# Strain in an oxide shell when the solder sphere inside it melts

**Lecturer:** A solder sphere of radius $R$ fills a closed oxide shell of thickness $h$, with $h\ll R$. The shell is linear elastic and isotropic, with Young's modulus $E$ and Poisson's ratio $\nu$. Before melting, shell and metal are free of stress. Afterwards the metal is entirely liquid and still fills the shell.

**Student:** What exactly do you mean by the expansion on melting?

**Lecturer:** A volume fraction. If $V_0$ is the volume of the unstressed cavity, the liquid at zero pressure would occupy $(1+\beta)V_0$, with $\beta>0$. The model contains no further thermal mismatch between shell and metal, and no surface stress. The liquid has a constant bulk modulus $K$. Pressure $p$ is measured from the outside pressure, and tension is positive. We want the hoop strain $e$, the fractional increase of the shell radius.

## Problem 1. From strain to stress

*The shell radius grows from $R$ to $R(1+e)$. Find the in-plane stress $\sigma$, taking the stress through the thickness as zero.*

**Student:** That is Hooke's law, so $\sigma=Ee$.

**Lecturer:** That relation belongs to a bar with free sides. Which lengths in the shell grow here?

**Student:** Every circumference is proportional to the radius, so both in-plane directions stretch by the same $e$.

**Lecturer:** Then symmetry makes the two in-plane stresses equal, and each one reduces the strain along the other:

$$e=\frac{\sigma-\nu\sigma}{E}\quad\Longrightarrow\quad \sigma=\frac{E}{1-\nu}\,e\equiv M e .$$

The quantity $M=E/(1-\nu)$ is the biaxial modulus. For $0<\nu<1/2$ it is larger than $E$.

## Problem 2. From stress to pressure

*Find the liquid pressure that balances the stress $\sigma$.*

**Lecturer:** Cut the sphere through its centre and consider one half, shell and liquid together. What acts on the cut?

**Student:** The liquid pushes on the disc of area $\pi R^2$. The shell pulls on a ring of area $2\pi Rh$, to leading order in $h/R$. But the pressure on the curved wall points in all directions. Why does the flat disc give the right force?

**Lecturer:** Add up the components along the axis. At polar angle $\theta$ a ring of wall has area $2\pi R^2\sin\theta\,d\theta$, and the axial share of its force is $\cos\theta$:

$$\int_0^{\pi/2}p\cos\theta\;2\pi R^2\sin\theta\,d\theta=\pi R^2p .$$

The sideways components cancel by symmetry. Balance with the pull of the ring gives

$$\pi R^2p=2\pi Rh\,\sigma\quad\Longrightarrow\quad p=\frac{2h\sigma}{R}=\frac{2Mh}{R}\,e .$$

**Student:** In Problem 1 you set the stress through the thickness to zero. Now there is a pressure $p$ on the inner face.

**Lecturer:** The last line settles that: $p/\sigma=2h/R$. The radial stress runs from $-p$ at the inner face to zero at the outer face, so it is smaller than $\sigma$ by a factor of order $h/R$. That is the order we drop.

## Problem 3. The same shell without the thin-wall shortcut

*Solve the elastic problem for a wall of finite thickness, with inner radius $R$ and outer radius $b=R+h$. Show that its thin limit agrees with Problem 2.*

**Student:** Good, because I don't trust dropping terms before I have seen them.

**Lecturer:** For a purely radial displacement $u(r)$, equilibrium without body forces reads

$$\frac{d}{dr}\left[\frac{1}{r^2}\frac{d(r^2u)}{dr}\right]=0\quad\Longrightarrow\quad u=Ar+\frac{B}{r^2}.$$

The strains are $u'$ along the radius and $u/r$ in both hoop directions. Hooke's law in three dimensions then gives the radial stress

$$\sigma_r=\frac{E\left[(1-\nu)u'+2\nu u/r\right]}{(1+\nu)(1-2\nu)}=\frac{EA}{1-2\nu}-\frac{2EB}{(1+\nu)r^3}.$$

**Student:** The outer face is free, so $\sigma_r(b)=0$. That fixes $B=\dfrac{(1+\nu)b^3}{2(1-2\nu)}A$. The inner face carries the pressure, so $\sigma_r(R)=-p$, and

$$A=\frac{(1-2\nu)R^3}{E(b^3-R^3)}\,p .$$

**Lecturer:** Now form the hoop strain at the inner face:

$$\frac{u(R)}{R}=A+\frac{B}{R^3}=\frac{p}{E}\,\frac{(1-2\nu)R^3+\tfrac12(1+\nu)b^3}{b^3-R^3}.$$

For $h\ll R$ the denominator tends to $3R^2h$. In the numerator $b\to R$, which leaves $\tfrac32(1-\nu)R^3$. Hence

$$\frac{u(R)}{R}\to\frac{(1-\nu)R}{2Eh}\,p .$$

**Student:** Solved for $p$, that is $p=2Ehe/[(1-\nu)R]$, the same as Problem 2. So the factor $1-\nu$ survives a calculation that never assumed zero radial stress.

## Problem 4. The volume balance

*Combine the shell with the compressible liquid and find $e$ to first order in $\beta$.*

**Student:** Here I would say the liquid wants to expand, the shell follows, and $e=\beta/3$. Done.

**Lecturer:** If the shell follows, it is stretched. What does Problem 2 then say about the liquid?

**Student:** It is under pressure, so it occupies less than $(1+\beta)V_0$.

**Lecturer:** With constant $K=-V\,dp/dV$, integration from zero pressure gives $V=(1+\beta)V_0\,e^{-p/K}$, where the $e$ carrying the exponent is Euler's number. The cavity has volume $V_0(1+e)^3$, with $e$ the strain. The liquid fills it, so the logarithms of the two volumes agree:

$$3\ln(1+e)=\ln(1+\beta)-\frac{p}{K}.$$

Insert the pressure from Problem 2 and define the stiffness ratio

$$\lambda=\frac{2Eh}{(1-\nu)KR},\qquad \frac{p}{K}=\lambda e .$$

**Student:** For small $e$ and $\beta$ the logarithms become $e$ and $\beta$. Then $3e=\beta-\lambda e$, and

$$\boxed{\,e=\frac{\beta}{3+\lambda}=\frac{\beta}{3+\dfrac{2Eh}{(1-\nu)KR}}\,}$$

**Lecturer:** Your $\beta/3$ is the limit $\lambda\to0$. Since $\lambda>0$, the strain stays below it. The 3 is there because $\beta$ counts volume while $e$ counts length.

## Problem 5. A second route through the energy

*Derive the same strain by minimising the elastic energy, and find how that energy is shared.*

**Student:** I would believe the box more if it came out of something other than a force balance.

**Lecturer:** Then write both energies to second order. In the shell, two in-plane stresses each contribute $\tfrac12\sigma e$ per volume, together $Me^2$. The shell volume is $4\pi R^2h$. The liquid is compressed by the volume fraction $\beta-3e$. So

$$U(e)=4\pi R^2h\,Me^2+\frac12K\,\frac{4\pi R^3}{3}\,(\beta-3e)^2 .$$

**Student:** Setting the derivative to zero,

$$8\pi R^2hMe-4\pi R^3K(\beta-3e)=0 .$$

Dividing by $4\pi R^3K$ gives $\lambda e=\beta-3e$. That is the box again.

**Lecturer:** And it is a minimum, because both terms of $U$ have positive curvature. For the sharing, put $\beta-3e=\lambda e$ into the liquid term:

$$\frac{U_{\text{shell}}}{U_{\text{liquid}}}=\frac{4\pi R^2hMe^2}{\tfrac{2}{3}\pi R^3K\lambda^2e^2}=\frac{3}{\lambda}.$$

**Student:** So for $\lambda<3$ the shell holds more of the elastic energy than the liquid.

## Problem 6. When does the shell crack?

*The shell is brittle and breaks when its in-plane tension exceeds a strength $S$. Find the condition on $h/R$.*

**Student:** A thicker shell holds the liquid back harder. Shouldn't it be under more stress?

**Lecturer:** Separate the pressure from the stress:

$$p=K\lambda e=K\beta\,\frac{\lambda}{3+\lambda},\qquad \sigma=Me=\frac{M\beta}{3+\lambda}.$$

At fixed material constants $\lambda$ grows with $h/R$. The pressure rises and the stress falls.

**Student:** So the thicker shell does hold back harder, but the load is spread over more wall and the strain is smaller.

**Lecturer:** Yes. Now demand $\sigma>S$. This means $\lambda<M\beta/S-3$, or

$$\frac{h}{R}<\frac{K}{2}\left(\frac{\beta}{S}-\frac{3(1-\nu)}{E}\right).$$

**Student:** And if the bracket is negative?

**Lecturer:** Then no positive thickness satisfies the inequality. Even the limiting stress $M\beta/3$ of a vanishingly thin shell lies below the strength. If the bracket is positive, the condition can be read in two ways. At fixed $R$, shells thinner than a critical $h_c$ crack. At fixed $h$, spheres larger than a critical $R_c$ crack. Both readings require the ratio $h/R$ at the threshold to be small, since the derivation used $h\ll R$.

## Problem 7. An indium microbump modelled as a sphere

*A model indium microbump is a sphere of radius 5 µm in a closed oxide shell 5 nm thick. Find the strain, stress and pressure after melting, and decide whether the shell cracks.*

**Lecturer:** The material parameters are assumed, so the answer belongs to the model:

| Quantity | Assumed value |
|---|---|
| Young's modulus $E$ of the shell | 120 GPa |
| Poisson's ratio $\nu$ of the shell | 0.3 |
| Strength $S$ of the shell | 1.2 GPa |
| Bulk modulus $K$ of the liquid | 35 GPa |
| Volume expansion $\beta$ on melting | 2.5 % |

**Student:** First the biaxial modulus, $M=E/(1-\nu)$, which is 171 GPa. Then $\lambda=2Mh/(KR)$ is 0.00980. The box gives a hoop strain of 0.831 %.

**Lecturer:** Compare that with your first guess, $\beta/3$.

**Student:** That would be 0.833 %. The difference is below one percent of the strain, so this shell hardly restrains the liquid. The stress is $\sigma=Me$, or 1.42 GPa, and the pressure $2h\sigma/R$ is 2.85 MPa. The stress is above the assumed strength, so the shell cracks.

**Lecturer:** More precisely, the intact, fully molten state would need more tension than the shell can carry, so the model does not allow it.

**Student:** But we replaced logarithms by their first terms. Could the squares save the shell?

**Lecturer:** Keep the full volume balance from Problem 4, with the same linear shell law:

$$3\ln(1+e)+\lambda e=\ln(1+\beta).$$

Its numerical root is a strain of 0.824 %, and the stress becomes 1.41 GPa. That is slightly lower and still above $S$.

**Student:** How thick would the oxide have to be to survive?

**Lecturer:** Use Problem 6 with the same constants. The critical thickness is

$$h_c=\frac{KR}{2}\left(\frac{\beta}{S}-\frac{3(1-\nu)}{E}\right),$$

which is 292 nm, with $h_c/R$ equal to 0.0583. The shell in the problem is thinner than this, in agreement with the verdict.

At what oxide thickness does the stress fall below the strength? The plot shows $\sigma$ against $h$ for a sphere of radius 5 µm with the material constants of the table, both to first order in $\beta$ and with the full volume balance. Both curves fall as the shell thickens: the first-order stress meets $S$ at $h_c$, and the full one does so at a slightly smaller thickness.

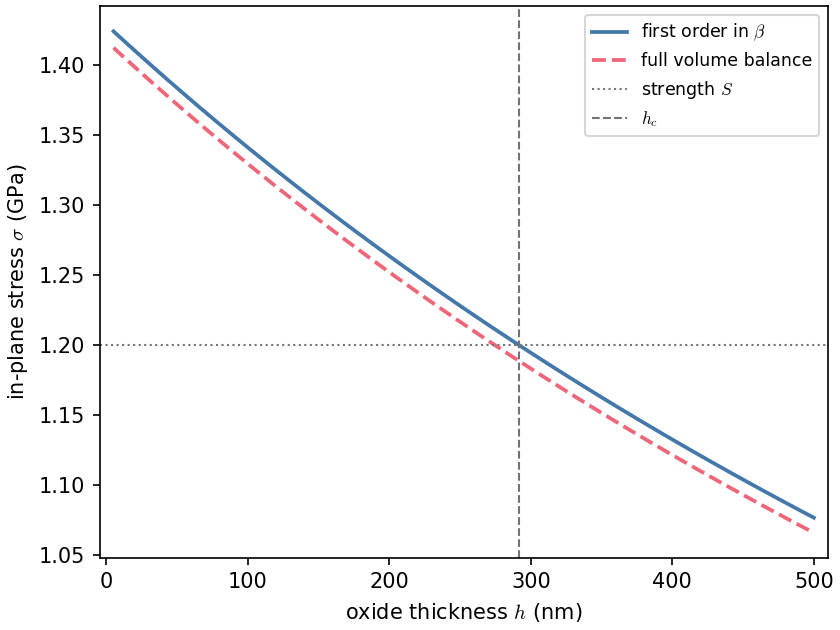

**Student:** And if I keep the 5 nm oxide and shrink the bump?

**Lecturer:** The threshold fixes the ratio $h/R$, so $R_c=hR/h_c$, which is 85.7 nm. In this model, larger spheres with that oxide crack and smaller ones do not.

**Student:** Your strength was assumed, though. How much does the verdict hang on it?

**Lecturer:** With the other parameters fixed, the first-order verdict reverses once $S$ exceeds the computed stress of 1.42 GPa. With $S$ fixed, it reverses once $\beta$ drops below $S(3+\lambda)/M$, which is 2.11 %. To first order, the criterion is:

$$\frac{E}{1-\nu}\,\frac{\beta}{3+\dfrac{2Eh}{(1-\nu)KR}}>S\quad\Longrightarrow\quad\text{the shell cracks.}$$